\section*{How do the nucleation barrier and melting point of a confined film scale with its thickness?}

I am modelling an Sb$_2$Te$_3$ sublayer in a superlattice with TiTe$_2$ as a film of thickness $d$ between two walls. For a cylindrical crystal nucleus that spans the film, thinning removes edge area, but it also removes the volume that pays for the interfaces. Which effect wins? What are the small and large limits, when does a three-dimensional nucleus take over, and how far does the melting point move?

\section*{Answer}

The sign of one interface-energy difference decides. If the walls favour the amorphous phase, thinning lowers the melting point and takes the cylinder's barrier through a minimum. If they favour the crystal, thinning raises the melting point and lowers that barrier monotonically.

\subsection*{Premises and barrier}

Take sharp interfaces, equal densities of the two phases and no elastic energy. The walls are flat, rigid, inert and identical, and the amorphous phase is the undercooled melt. The crystal--amorphous interface has an isotropic energy $\sigma$ per area. Let $\Delta$ be the crystal--wall minus the amorphous--wall energy per area, for one wall. Both $\sigma$ and $\Delta$ are independent of $d$ and of the temperature $T$. The driving force $g$ is the bulk free energy per volume of the amorphous phase minus that of the crystal, taken as linear:
\begin{equation}
g=H_v t,\qquad t=1-T/T_m, \label{drive}
\end{equation}
with $H_v$ the heat of fusion per volume and $T_m$ the bulk melting point.

A spanning cylinder of radius $r$ costs the work
\begin{equation}
W(r)=-\pi r^2 d\,g+2\pi r^2\Delta+2\pi r d\,\sigma .
\end{equation}
For $dg>2\Delta$ this has a maximum, and $dW/dr=0$ gives
\begin{equation}
r^*=\frac{d\sigma}{dg-2\Delta},\qquad W^*=\frac{\pi d^2\sigma^2}{dg-2\Delta}. \label{barrier}
\end{equation}
For $dg\le 2\Delta$ the work rises without bound.

\subsection*{Melting shift}

The crystalline and amorphous films have equal free energies at $dg=2\Delta$. With \eqref{drive},
\begin{equation}
T_m(d)=T_m\left[1-\frac{2\Delta}{dH_v}\right],\qquad
W^*=\frac{\pi d\,\sigma^2T_m}{H_v\,[T_m(d)-T]}. \label{melt}
\end{equation}
At large $d$ the shift decays as $1/d$. At small $d$ and $\Delta>0$, $T_m(d)$ reaches zero at $d=2\Delta/H_v$. If the drive is given a curvature, $g=H_v(t-\kappa t^2/2)$, one iteration of $dg=2\Delta$ puts melting at $t=t_0+\kappa t_0^2/2+\dots$, where $t_0=2\Delta/(dH_v)$; the correction is of order $1/d^2$. Below, $\kappa=0$.

\subsection*{Dimensional analysis}

The five quantities $W^*$, $d$, $g$, $\sigma$ and $\Delta$ contain two independent dimensions, energy and length, so they form three dimensionless groups. For $g>0$ take as scales the critical radius and barrier of a free sphere,
\begin{equation}
R=\frac{2\sigma}{g},\qquad W_b=\frac{16\pi\sigma^3}{3g^2}.
\end{equation}
With $x=d/R$, $\delta=\Delta/\sigma$ and $w=W^*/W_b$, equation \eqref{barrier} becomes
\begin{equation}
w=\frac{3x^2}{8(x-\delta)},\qquad \frac{r^*}{d}=\frac{1}{2(x-\delta)}. \label{scaled}
\end{equation}
The nucleus is a flat disc for $x-\delta\ll1$ and a slender column for $x-\delta\gg1$. The edge energy enters \eqref{barrier} as a pure power, $W^*\propto\sigma^2$. The regimes of the cylinder are therefore set by the ratio
\begin{equation}
\frac{x}{|\delta|}=\frac{d}{\ell}=\frac{T_m-T}{|T_m-T_m(d)|},\qquad \ell=\frac{2|\Delta|}{g}.
\end{equation}
At $d=\ell$ the undercooling equals the magnitude of the melting shift. For $\Delta<0$ this is the crossover between the two regimes of the cylinder. For $\Delta>0$ the barrier diverges there, and the crossover lies at $d=2\ell$.

\subsection*{Three limits}

\textbf{Thick film, strong drive or weak walls} ($x\gg|\delta|$). The geometric series gives
\begin{equation}
w=\frac{3x}{8}\left(1+\frac{\delta}{x}+\frac{\delta^2}{x^2}+\dots\right),
\end{equation}
so $W^*\simeq\pi d\sigma^2/g$, with the relative correction $2\Delta/(dg)$. The barrier is linear in $d$ and varies as $1/g$, whereas $W_b$ varies as $1/g^2$.

\textbf{Walls that favour the crystal} ($\delta<0$, $x\ll|\delta|$). Expanding in the opposite ratio,
\begin{equation}
w=\frac{3x^2}{8|\delta|}\left(1-\frac{x}{|\delta|}+\dots\right),
\end{equation}
so $W^*\simeq\pi d^2\sigma^2/(2|\Delta|)$. The barrier is quadratic in $d$ and stays finite at the bulk melting point, because the walls supply the drive. Since $dw/dx=3x(x-2\delta)/[8(x-\delta)^2]$ is positive for $\delta<0$, the passage from $d^2$ to $d$ is monotonic.

\textbf{Walls that favour the amorphous phase} ($\delta>0$). With $\epsilon=x-\delta$, equation \eqref{scaled} reads
\begin{equation}
w=\frac38\left(\frac{\delta^2}{\epsilon}+2\delta+\epsilon\right).
\end{equation}
For $\epsilon\ll\delta$ the barrier diverges as $1/(d-\ell)$, with the relative correction $2\epsilon/\delta$. The first and last terms balance at $\epsilon=\delta$, which is the minimum over thickness at fixed temperature:
\begin{equation}
d_{\min}=2\ell=\frac{4\Delta}{g},\qquad W^*_{\min}=\frac{8\pi\Delta\sigma^2}{g^2}=\frac32\,\delta\,W_b .
\end{equation}

\subsection*{Crossover to a three-dimensional nucleus}

For $|\delta|<1$, compare the cylinder with a spherical cap on one wall. Young's condition gives the contact angle $\cos\theta=-\delta$. The critical cap has the radius of curvature $R$ and the height $R(1+\delta)$, so it fits into the film for $x\ge1+\delta$. Its volume, surface and base terms add up to $fW_b$, with
\begin{equation}
f=\tfrac14(2-\delta)(1+\delta)^2 .
\end{equation}
This factor runs from zero at $\delta\to-1$ to one at $\delta\to1$.

Where the cap first fits, $w=3(1+\delta)^2/8$, which is below $f$ for $\delta<1/2$. For $1/2<\delta<1$ that point lies on the rising branch of $w$, so the cap has the lower barrier wherever it fits. For $-1<\delta<1/2$ the cap takes over at the larger root of $w=f$:
\begin{equation}
x_\times=\frac{4f}{3}\left(1+\sqrt{1-\frac{3\delta}{2f}}\right)=\frac43+\delta-\frac34\delta^2+\dots \label{cross}
\end{equation}
To first order in $\delta$ the crossover thickness is $d_\times=Rx_\times\simeq(8\sigma/3+2\Delta)/g$.

At fixed thickness, the cylinder is thus the preferred shape of the two in the window $T_\times<T<T_m(d)$, where
\begin{equation}
T_\times=T_m\left[1-\frac{2\sigma x_\times}{dH_v}\right].
\end{equation}
The width of the window scales as $1/d$. By \eqref{melt} the barrier falls on cooling, so within the window it is bounded below by its value at $x_\times$,
\begin{equation}
W_\times=\frac{\pi\sigma d^2}{2(x_\times-\delta)}=\frac{3\pi}{8}\sigma d^2\left(1+\frac{9}{16}\delta^2+\dots\right). \label{floor}
\end{equation}

\subsection*{Correction for a curved edge}

In the flat-disc limit $dg\to2\Delta$, the rim can be treated as straight along its length. Let it bulge outward by $u(z)$ across the film, with $|z|\le d/2$. Its energy per length is
\begin{equation}
\tau=\int\left[\sigma\sqrt{1+u'^2}-gu\right]dz+\Delta\,[u(d/2)+u(-d/2)].
\end{equation}
Integrating $-gu$ by parts cancels the wall terms and leaves $gzu'$ in the integrand. For $|\delta|<1$, minimising over $u'$ at each $z$ gives $\tau=\int\sqrt{\sigma^2-g^2z^2}\,dz=\sigma d\,\varphi$, with
\begin{equation}
\varphi=\frac12\left(\sqrt{1-\delta^2}+\frac{\arcsin\delta}{\delta}\right)=1-\frac{\delta^2}{6}+\dots
\end{equation}
Replacing $\sigma d$ by $\tau$ multiplies $W^*$ by $\varphi^2\simeq1-\delta^2/3$ in this limit. The position of the divergence, $T_m(d)$, is unchanged.

\subsection*{Numbers for a model sublayer}

Represent the Sb$_2$Te$_3$ sublayer and its TiTe$_2$ walls by the assumed values $T_m=$ 900 K, $H_v=$ 500 J/cm$^3$, $\sigma=$ 50 mJ/m$^2$ and $|\Delta|=$ 20 mJ/m$^2$, with either sign of $\Delta$. All results below belong to this model.

Here $|\delta|=$ 0.400 and $\varphi^2=$ 0.946. At $T=$ 800 K the scales are $g=$ 55.6 J/cm$^3$, $R=$ 1.80 nm, $\ell=$ 0.720 nm and $W_b=$ 4.24 eV. In the table, $r^*$ and $W^*$ are those of the cylinder \eqref{barrier}, and the last three columns refer to this temperature.

\begin{center}
\begin{tabular}{ccccccc}
sign of $\Delta$ & $d$ (nm) & $T_m(d)$ (K) & $T_\times$ (K) & $r^*$ (nm) & $W^*$ (eV) & preferred shape\\
\hline
$+$ & 1 & 828 & 621 & 3.21 & 3.15 & cylinder\\
$+$ & 2 & 864 & 760 & 1.41 & 2.76 & cylinder\\
$+$ & 5 & 886 & 844 & 1.05 & 5.15 & cap\\
$-$ & 1 & 972 & 747 & 0.523 & 0.513 & cylinder\\
$-$ & 2 & 936 & 824 & 0.662 & 1.30 & cap\\
$-$ & 5 & 914 & 869 & 0.787 & 3.86 & cap
\end{tabular}
\end{center}

For positive $\Delta$, the cylinder's barrier has its minimum of 2.54 eV at 1.44 nm. By \eqref{cross} the cap takes over at $d_\times=$ 2.79 nm, with a thickness-independent barrier of 3.32 eV. For negative $\Delta$, the cap takes over at 1.53 nm with 0.915 eV.

For the 5 nm film with positive $\Delta$, the cylinder window is 41.5 K wide, and by \eqref{floor} the barrier inside it exceeds 10.6 eV. At 800 K this film has the cap barrier of a single wall, while its melting point lies 14.4 K below the bulk value.

Does thinning the film make nucleation easier or harder? The plot shows the barrier of the cylinder and that of the preferred shape against $d$ at $T=$ 800 K and $|\Delta|=$ 20 mJ/m$^2$; the two coincide up to $d_\times$, beyond which the cap holds the barrier constant at 3.32 eV for $\Delta>0$ and 0.915 eV for $\Delta<0$. Below $d_\times$, thinning lowers the barrier monotonically for $\Delta<0$, whereas for $\Delta>0$ the barrier passes through its minimum at 1.44 nm and then rises steeply as $d$ approaches $\ell=$ 0.720 nm.

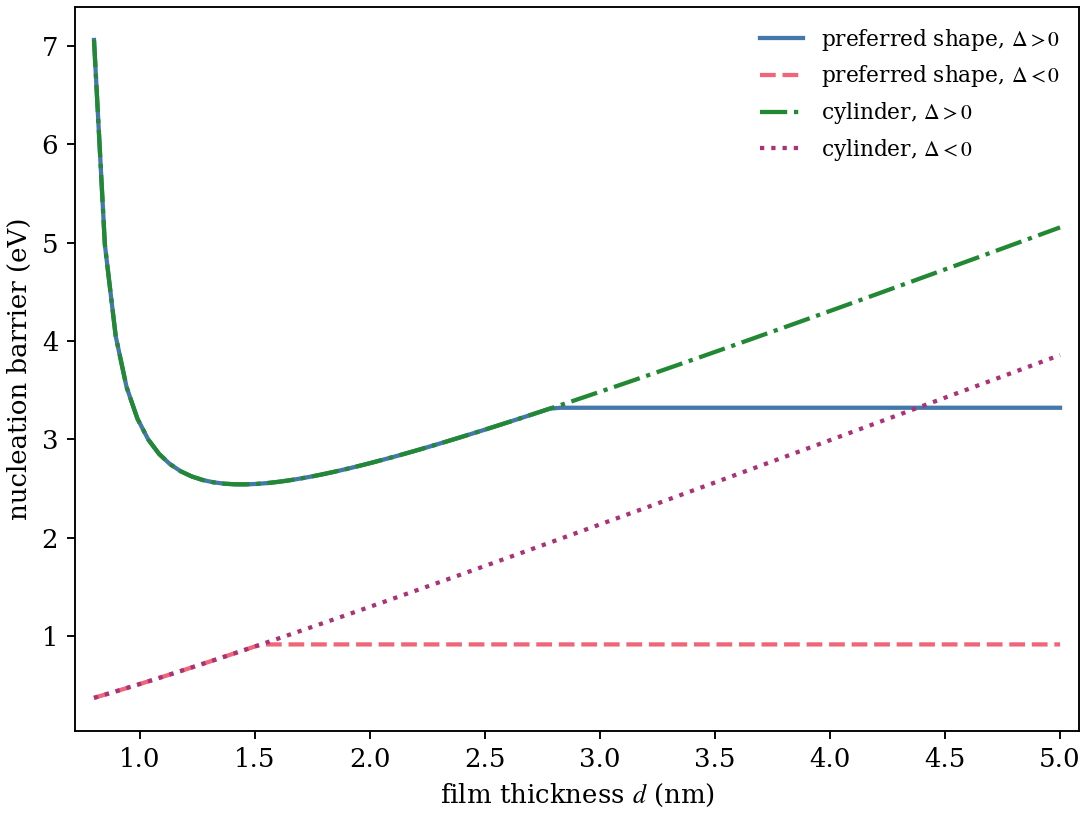

